# Particle number under steady nucleation and coagulation: margin comments on limits and scaling

**On the factor ½.** Let a well-mixed gas volume $V$ hold $n=NV\gg1$ particles, and let each pair merge at the rate $K/V$. There are $n(n-1)/2\simeq n^2/2$ pairs, and each merger removes one particle. With nucleation rate $J$ per volume, constant $J$ and $K$, and no loss to walls or outflow,

$$\frac{dN}{dt}=J-\frac K2N^2,\qquad N(0)=0 .$$

All limits below are taken with $V$ large enough that $NV\gg1$.

**On "the solution is".** Put $N=N_s u$ with $N_s=\sqrt{2J/K}$, and $x=t/\tau$ with $\tau=N_s/J=\sqrt{2/(JK)}$. Then $du/dx=1-u^2$, so $\operatorname{artanh}u=x$ and

$$N=\sqrt{\frac{2J}{K}}\,\tanh x,\qquad x=t\sqrt{\frac{JK}{2}} .$$

**On what dimensions give.** $N$, $J$, $K$ and $t$ have dimensions $L^{-3}$, $L^{-3}T^{-1}$, $L^3T^{-1}$ and $T$. They form two independent groups, hence $N\sqrt{K/J}=f(t\sqrt{JK})$. If $f$ tends to a finite, nonzero constant at late times, the plateau must scale as $\sqrt{J/K}$. The rate equation supplies that constant, $\sqrt2$.

**On small $x$.** Insert $N\simeq Jt$ into the loss term and integrate:

$$N\simeq Jt-\frac{J^2Kt^3}{6}=Jt\left(1-\frac{x^2}{3}\right).$$

**On large $x$.** Since $\tanh x=(1-e^{-2x})/(1+e^{-2x})$,

$$N\simeq N_s\left(1-2e^{-2x}\right).$$

**On the crossovers.** The asymptotes $Jt$ and $N_s$ meet at $x=1$. With the other two parameters fixed:

| Parameter | Small: $N\to$ | Large: $N\to$ | Crossover |
|---|---|---|---|
| $t$ | $Jt$ | $\sqrt{2J/K}$ | $\sqrt{2/(JK)}$ |
| $J$ | $Jt$ | $\sqrt{2J/K}$ | $2/(Kt^2)$ |
| $K$ | $Jt$ | $\sqrt{2J/K}$ | $2/(Jt^2)$ |

The corrections above apply in every row. At fixed $t$, $K\to0$ gives $Jt$; at fixed $K$, $t\to\infty$ gives the plateau $\sqrt{2J/K}$, which diverges as $K\to0$. When $K\to0$ and $t\to\infty$ together, the form of $N$ depends on $x$: it is $Jt$ if $x\to0$ and $\sqrt{2J/K}$ if $x\to\infty$.

The full solution stays below both asymptotes and falls furthest short of the lower one where they cross, at $x=1$, with $N$ at 0.762 of $N_s$. Plotted is $N/N_s$ against $x$ on logarithmic axes, so the same curve serves for any constant $J$ and $K$.

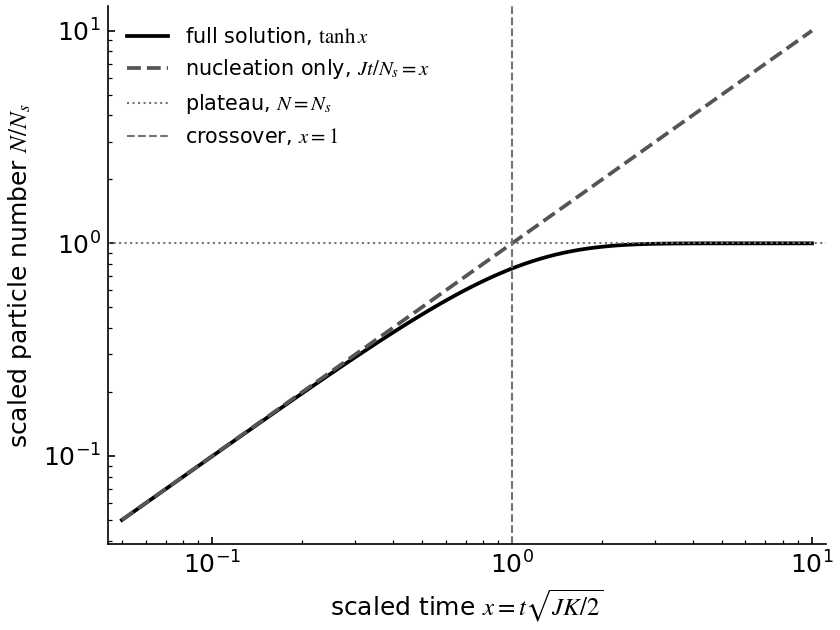

**On "scales as the square root".** Differentiating $\ln N$ gives the local exponent

$$\frac{\partial\ln N}{\partial\ln J}=\frac12+\frac{x}{\sinh2x},$$

which runs from 1 at small $x$ to ½ at large $x$. The exponent in $K$ is $-\frac12+x/\sinh2x$, and that in $t$ is $2x/\sinh2x$.

**On numbers.** Model titania particles from titanium isopropoxide vapour with assumed $J=$ 10¹² cm⁻³ s⁻¹ and assumed $K=$ 10⁻⁹ cm³ s⁻¹. Then $\tau=$ 0.0447 s and $N_s=$ 4.47 × 10¹⁰ cm⁻³.

| $t$ (s) | $x$ | $N$ (cm⁻³) | Factor in $N$ when $J$ is quadrupled |
|---|---|---|---|
| 0.005 | 0.112 | 4.98 × 10⁹ | 3.95 |
| 0.2 | 4.47 | 4.47 × 10¹⁰ | 2.00 |

At the earlier time the leading correction $x^2/3$ is 0.417%. A shortfall $\delta$ from the plateau is reached at $t_\delta=\frac{\tau}{2}\ln\frac{2-\delta}{\delta}$, which is 0.118 s for $\delta=$ 1%. At the later time, the crossover nucleation rate is 5.00 × 10¹⁰ cm⁻³ s⁻¹.

**On what the plateau hides.** Mergers conserve the nuclei supplied, $Jt$ per volume. The mean number of nuclei per particle is therefore $Jt/N=x\coth x$, which grows as $x$ on the plateau. At the later time it is 4.47: the number is steady, the particles are not.